# How fast does a hole open in a laser-melted film, and is there a factor 2 under the root?

## Question

I am modelling a 200 nm silicon film on silicon nitride that a laser pulse melts through. In my model the liquid wets the nitride partially. Once a hole exists, its edge pulls back and gathers the liquid into a rim until the film freezes. I want to know how far the edge can get in that time.

If I equate the released surface energy to the kinetic energy of the rim, I get a speed $\sqrt{2\gamma(1-\cos\theta)/(\rho h)}$, with $\gamma$ the surface tension, $\theta$ the contact angle, $\rho$ the density and $h$ the thickness. A momentum argument seems to give the same expression without the 2. Which is right? In what sense is the result an upper limit if the substrate exerts friction? And does it survive for a round hole, or for a rim that is not narrow?

## Answer

The momentum argument is right. Without substrate friction the retraction speed is

$$v=\sqrt{\frac{\gamma(1-\cos\theta)}{\rho h}},$$

and $vt_m$ bounds the distance the edge retracts during a melt time $t_m$, under the conditions stated below. The energy argument fails because half of the released energy does not go into the forward motion of the rim.

### 1. Premises and conventions

The substrate is the plane $z=0$. The edge is straight and parallel to the $y$ axis, and it retracts towards positive $x$, leaving dry substrate behind it. Masses, momenta, forces and energies are per unit length of edge, except in section 7, which treats the round hole. A dot denotes a time derivative.

1. The liquid is incompressible, has density $\rho$ and a uniform, constant surface tension $\gamma$, and does not evaporate.
2. The substrate is flat, rigid, homogeneous and inert. The equilibrium contact angle $\theta$ is measured through the liquid, lies in $0<\theta<\pi$, and obeys Young's law, $\gamma_{sv}=\gamma_{sl}+\gamma\cos\theta$. Here $\gamma_{sv}$ and $\gamma_{sl}$ are the energies per area of the dry and the wetted substrate.
3. The gas exerts no drag. Its pressure is uniform and is taken as the zero of pressure. Gravity and long-range forces across the film are left out.
4. The moving liquid forms a rim between the contact line at $x_c$ and a junction with the film at $x_j$. Beyond $x_j$ the film is flat, has thickness $h$ and is at rest. No liquid stays behind the contact line.
5. The film is liquid through its whole thickness for $0<t<t_m$. The edge exists at $t=0$, when all the liquid is at rest, and nothing moves after $t_m$.

Choose the origin of $x$ so that the liquid in the rim, spread out to thickness $h$, would fill the strip $0<x<x_j$. The mass of the rim is then

$$M=\rho h\,x_j. \tag{1}$$

### 2. The force on the liquid

Take as the system all the liquid between the contact line and a fixed plane $x=L$ in the undisturbed film. No liquid crosses this plane, so the system is a fixed body of matter and Newton's second law applies to it directly. Its momentum $P$ along $x$ is that of the rim, since the rest of it is at rest. Internal stresses, viscous ones included, cancel in pairs. The external forces act on three boundaries.

**The plane $x=L$.** The film is flat there, so its pressure equals that of the gas, which is zero. It is at rest, so it carries no viscous stress. This boundary contributes nothing.

**The free surface.** Let $s$ be the arc length along the profile, counted from the contact line, and let $\mathbf e(s)$ be the unit tangent. A surface element is pulled by $\gamma\,\mathbf e(s+ds)$ at one end and by $-\gamma\,\mathbf e(s)$ at the other. It passes the resultant $\gamma\,(d\mathbf e/ds)\,ds$ to the liquid beneath it, which is the Laplace pressure written as a vector. The $x$ component is a total derivative, so its integral depends on the two end points and not on the shape between them:

$$\int\gamma\,\frac{de_x}{ds}\,ds=\gamma\,\big[e_x(\text{film})-e_x(\text{contact line})\big]=\gamma(1-\cos\theta_d).$$

On the flat film $e_x=1$. At the contact line $e_x=\cos\theta_d$, where $\theta_d$ is the contact angle during the motion.

**The substrate.** Its pressure acts along $z$ and has no $x$ component. Its shear stress $\tau$, counted positive when it opposes retraction, contributes $-\int\tau\,dx$.

Add the three contributions, and add and subtract $\gamma\cos\theta$ to separate the equilibrium part:

$$\dot P=F-f, \tag{2}$$

$$F=\gamma(1-\cos\theta),\qquad f=\int\tau\,dx+\gamma(\cos\theta_d-\cos\theta). \tag{3}$$

The force $F$ drives the retraction. The friction $f$ consists of the shear on the substrate and a contact-line term, which is positive when the receding angle $\theta_d$ is smaller than $\theta$. "Without friction" will mean $\tau=0$ and $\theta_d=\theta$, so that $f=0$.

Young's law gives $F$ a second meaning:

$$F=\gamma+\gamma_{sl}-\gamma_{sv}. \tag{4}$$

This is the surface energy released when a unit area of flat film, with its two interfaces, is replaced by dry substrate.

### 3. The retraction speed

First take the rim to be narrow compared with its distance from the origin. The positions $x_c$ and $x_j$ are then replaced by a single position $X(t)$, and the mean velocity of the liquid in the rim is $\dot X$. Section 6 removes this simplification. By (1), $M=\rho hX$ and $P=\rho hX\dot X$, so (2) becomes

$$\frac{d}{dt}\big(\rho hX\dot X\big)=F-f. \tag{5}$$

Set $f=0$ and define

$$\boxed{\,v=\sqrt{\frac{F}{\rho h}}=\sqrt{\frac{\gamma(1-\cos\theta)}{\rho h}}\,} \tag{6}$$

so that (5) reads $d(X\dot X)/dt=v^2$. Let the rim start from rest at $X_0$, with initial mass $\rho hX_0$. One integration gives $X\dot X=v^2t$. Since $X\dot X$ is the time derivative of $X^2/2$, a second integration gives

$$X^2=X_0^2+v^2t^2,\qquad \dot X=\frac{v^2t}{X}=v\sqrt{1-\frac{X_0^2}{X^2}}. \tag{7}$$

The speed rises from zero towards $v$ on the time scale $X_0/v$. In the limit of vanishing initial rim, $X_0\to0$, the motion is $X=vt$. Thus (6) is the retraction speed.

To see why a constant force gives a constant speed, expand the derivative in (5) with $f=0$:

$$M\ddot X+\rho h\dot X^2=F.$$

The second term is the mass swept up per unit time, $\rho h\dot X$, multiplied by the velocity $\dot X$ that this mass must be given. At $\dot X=v$ this term takes the whole force, and none is left to accelerate the liquid already in the rim.

### 4. Where the factor 2 goes

Write $u=\dot X$, and let $K=\tfrac12Mu^2$ be the kinetic energy of the forward motion of the rim. Differentiating gives

$$\dot K=Mu\dot u+\tfrac12\dot Mu^2=u\,\frac{d(Mu)}{dt}-\tfrac12\dot Mu^2.$$

Insert $d(Mu)/dt=F-f$ from (5) and rearrange:

$$Fu=\dot K+\tfrac12\dot Mu^2+fu. \tag{8}$$

By (4), the left side is the rate at which the removal of flat film releases surface energy. The last term is the power lost to friction. The middle term remains even when $f=0$. In the frame of the rim, film arrives with speed $u$ and kinetic energy $\tfrac12u^2$ per unit mass, and it then loses its mean motion relative to the rim. The capture is an inelastic collision.

For steady motion without friction, $u=v$ and $\dot M=\rho hv$. Then

$$\dot K=\tfrac12\dot Mv^2=\tfrac12\rho hv^3=\tfrac12Fv.$$

Half of the released energy becomes forward motion. The other half is left for flow within the rim, for the rim's own surface energy and for viscous heat. Equation (2) does not depend on how it is shared among these, which is why the viscosity does not appear in (6).

Your energy argument sets $K=FX$ and so drops the middle term of (8). Its result $u=\sqrt2\,v$ would give the rim the momentum $\rho h\,(ut)\,u=2Ft$ after a time $t$. That is twice the impulse $Ft$ that the external force has supplied.

### 5. Why the speed is an upper limit

Now allow friction, with the premise that it opposes the retraction: $f\ge0$ while $\dot X\ge0$. No particular friction law is needed. Multiply (5) by $2X\dot X/(\rho h)$:

$$\frac{d}{dt}\big(X\dot X\big)^2=2v^2X\dot X-\frac{2}{\rho h}\,fX\dot X.$$

Integrate from rest at $X_0$ and divide by $X^2$:

$$\dot X^2=v^2\left(1-\frac{X_0^2}{X^2}\right)-\frac{2}{\rho hX^2}\int_{X_0}^{X}f\,X'\,dX'. \tag{9}$$

The bracket is at most 1 and the integral is not negative. Hence $\dot X\le v$ at every instant, and integration over the melt time gives

$$X(t_m)-X_0\le v\,t_m. \tag{10}$$

An edge that appears later than $t=0$ has less time to move and obeys the same bound.

To see how far below the bound the motion can lie, assume a linear law $f=\zeta\dot X$ with a constant coefficient $\zeta$. For $X_0=0$, equation (5) is solved by $X=ut$ with a constant $u$ that satisfies

$$\rho hu^2+\zeta u=F.$$

Divide by $\rho h$ and take the positive root of the quadratic:

$$u=v\left(\sqrt{1+\varepsilon^2}-\varepsilon\right),\qquad \varepsilon=\frac{\zeta}{2\rho hv}=\frac{\zeta}{2\sqrt{\rho hF}}. \tag{11}$$

For $\varepsilon\ll1$ this gives $u\approx v(1-\varepsilon)$. For $\varepsilon\gg1$ it gives $u\approx v/(2\varepsilon)=F/\zeta$, in which the density no longer appears. With this friction law, the condition for inertial retraction at the speed (6) is therefore $\zeta\ll2\sqrt{\rho hF}$.

### 6. A rim of finite width

The size of the hole is set by the contact line $x_c$, while the mass of the rim is set by the junction $x_j$. To keep the two apart, use the fact that the momentum of a fixed body of matter is the time derivative of its first moment of mass, $\int x\,dm$.

Let the film at $t=0$ be flat and at rest, with a square edge at $x=0$. At time $t$ the liquid that filled $0<x<x_j$ is in the rim. It has mass $\rho hx_j$, and its centroid has moved from $x_j/2$ to the centroid $\bar x$ of the rim. The liquid beyond $x_j$ has not moved. The first moment has therefore grown by

$$D=\rho hx_j\left(\bar x-\frac{x_j}{2}\right).$$

Since $\dot D=P$, equation (2) gives $\ddot D=F-f$, with $D=\dot D=0$ at $t=0$. Two integrations yield

$$D=\tfrac12Ft^2-\int_0^t(t-t')\,f(t')\,dt'.$$

Equate the two expressions and multiply by $2/(\rho h)$:

$$x_j\,(2\bar x-x_j)=v^2t^2-\frac{2}{\rho h}\int_0^t(t-t')\,f(t')\,dt'. \tag{12}$$

No shape of the rim and no flow pattern within it has been assumed in (12).

Suppose now that $f\ge0$ and that the centroid lies at the midpoint of the rim or on the film side of it, $\bar x\ge(x_c+x_j)/2$. Then $2\bar x-x_j\ge x_c$, and (12) gives $x_cx_j\le v^2t^2$. For a contact line that has retracted, $0<x_c<x_j$, so $x_c^2<x_cx_j$ and

$$x_c<vt. \tag{13}$$

The bound thus holds for the contact line of a wide rim that grows from a square edge at rest and meets this centroid condition.

**A definite shape.** To find $x_c$ itself, take $f=0$ and $\theta\le\pi/2$. Assume that the rim's profile is a circular arc of radius $r$, which rises from the substrate at the angle $\theta$, passes an apex at $x_a$ and descends to meet the film at height $h$. This requires the apex height $r(1-\cos\theta)$ to exceed $h$. With an angle $\psi$ measured from the apex, the position and height along the arc are

$$x=x_a+r\sin\psi,\qquad H=r(\cos\psi-\cos\theta),\qquad -\theta\le\psi\le\varphi.$$

The condition $H=h$ at the junction fixes $\varphi$, and the end points of the arc give the width of the rim:

$$\cos\varphi=\cos\theta+\frac hr,\qquad x_j-x_c=r(\sin\theta+\sin\varphi). \tag{14}$$

Because $\varphi<\theta$, the apex lies on the film side of the midpoint. Of two points placed symmetrically about the midpoint, the one on the film side is nearer the apex and so is higher. The arc therefore meets the centroid condition used for (13).

By (1), the area of the cross-section is $hx_j$. With $dx=r\cos\psi\,d\psi$, the integral $\int H\,dx$ gives

$$hx_j=r^2\left[\frac{\theta+\varphi}{2}+\frac{\sin\theta\cos\theta+\sin\varphi\cos\varphi}{2}-\cos\theta\,(\sin\theta+\sin\varphi)\right]. \tag{15}$$

For the first moment of this area about the apex, note that $(x-x_a)\,dx=r^2\sin\psi\cos\psi\,d\psi=-(H+r\cos\theta)\,dH$. The height runs from $0$ at the contact line to $h$ at the junction, so

$$Q=\int(x-x_a)H\,dx=-\int_0^hH\,(H+r\cos\theta)\,dH=-\frac{h^3}{3}-\frac{rh^2\cos\theta}{2}.$$

The centroid is $\bar x=x_a+Q/(hx_j)$, with $x_a=x_j-r\sin\varphi$. Inserting it in (12) with $f=0$ gives

$$v^2t^2=x_j^2-2x_jr\sin\varphi-rh\cos\theta-\tfrac23h^2. \tag{16}$$

With $\varphi$ from (14) and $x_j$ from (15), this is one equation for $r$ at a given time. The contact line then follows from (14).

As $r/h$ grows, $\varphi\to\theta$ and $x_j\to(r^2/h)(\theta-\sin\theta\cos\theta)$, while the width stays below $2r$. The ratio of the width to $x_j$ tends to zero, and the first term on the right of (16) dominates. Hence $x_c/(vt)\to1$, which recovers the narrow-rim motion of section 3.

### 7. A round hole

Take a hole of radius $R(t)$ with a narrow rim that contains all the liquid removed from the hole. A sector of small opening angle $d\alpha$ has mass $\tfrac12\rho hR^2\,d\alpha$. Its length of edge is $R\,d\alpha$, so the outward driving force on it is $FR\,d\alpha$.

Let $q\,d\alpha$ collect the friction on the sector and the inward resultant of the tension along the curved rim. The premise corresponding to $f\ge0$ is $q\ge0$ while $\dot R\ge0$. The radial momentum balance is

$$\frac{d}{dt}\left(\tfrac12\rho hR^2\dot R\right)=FR-q. \tag{17}$$

Multiply by $4R^2\dot R/(\rho h)$:

$$\frac{d}{dt}\big(R^2\dot R\big)^2=4v^2R^3\dot R-\frac{4}{\rho h}\,qR^2\dot R.$$

Integrate from rest at the radius $R_0$ and divide by $R^4$:

$$\dot R^2=v^2\left(1-\frac{R_0^4}{R^4}\right)-\frac{4}{\rho hR^4}\int_{R_0}^{R}q\,R'^2\,dR'. \tag{18}$$

For $q=0$ the speed tends to the same $v$ as for the straight edge. For $q\ge0$ it does not exceed $v$, so $R(t_m)\le R_0+vt_m$. The diameter of a round hole with a narrow rim grows by at most $2vt_m$.

### 8. Numbers for your film

Take $h$ = 200 nm. For liquid silicon on nitride I use a model liquid with these assumed round parameters: $\gamma$ = 0.8 N/m, $\rho$ = 2500 kg/m³, $\theta$ = 60° and a melt time $t_m$ = 100 ns. The results are those of this model.

Equation (3) gives the driving force $F$ = 0.400 N/m, and the film's mass per area is $\rho h$ = 5.00 × 10⁻⁴ kg/m². The speed (6) is

$v$ = **28.3 m/s**,

where the energy argument would have given 40 m/s. The bound on the retraction distance is $vt_m$ = **2.83 µm**.

For a straight edge with the arc-shaped rim and no friction, solving (14) to (16) at $t=t_m$ gives $r$ = 1.12 µm. The rim is 1.80 µm wide and 0.562 µm high. Its junction with the film is at $x_j$ = 3.80 µm and its contact line is at $x_c$ = 2.00 µm, so the two lie on either side of $vt_m$.

For a narrow rim with linear friction and an assumed coefficient $\zeta$ = 0.005 Pa s, equation (11) gives $\varepsilon$ = 0.177 and $u$ = 23.7 m/s.

| Model of the straight edge | Retraction during the melt time (µm) | Fraction of $vt_m$ |
|---|---|---|
| Narrow rim, no friction | 2.83 | 1 |
| Narrow rim, linear friction | 2.37 | 0.84 |
| Arc-shaped rim, no friction | 2.00 | 0.71 |

Friction and the finite width of the arc-shaped rim each keep the retraction below $vt_m$. In this model, with $f\ge0$, a straight edge whose rim is narrow, or which starts as a square edge and whose rim meets the centroid condition of section 6, retracts by no more than 2.83 µm before the film freezes. With $q\ge0$, a round hole with a narrow rim gains no more than 5.66 µm in diameter.

The contact line $x_c$ of the frictionless arc-shaped rim stays below the line $vt$, while its junction $x_j$ runs ahead of it, and the gap between the two is the growing width of the rim. The curves show positions for a straight edge against time up to $t_m$ = 100 ns, with $h$ = 200 nm, $\theta$ = 60° and $v$ = 28.3 m/s. The narrow rim with linear friction, $\zeta$ = 0.005 Pa s, also stays below the bound, at the constant fraction 0.84 of $vt$.

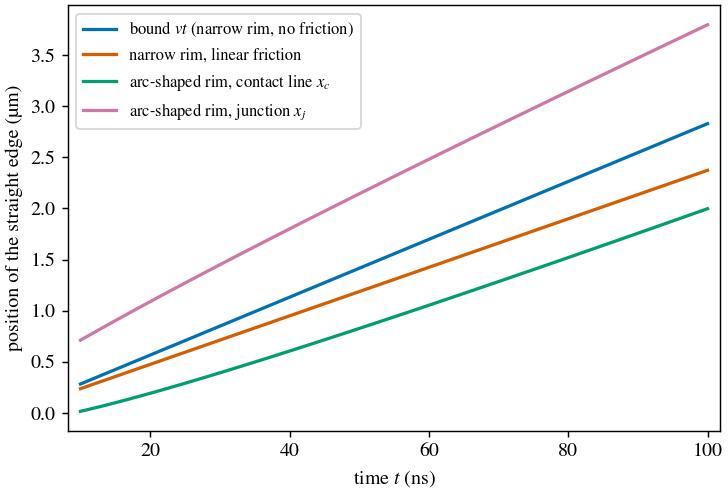

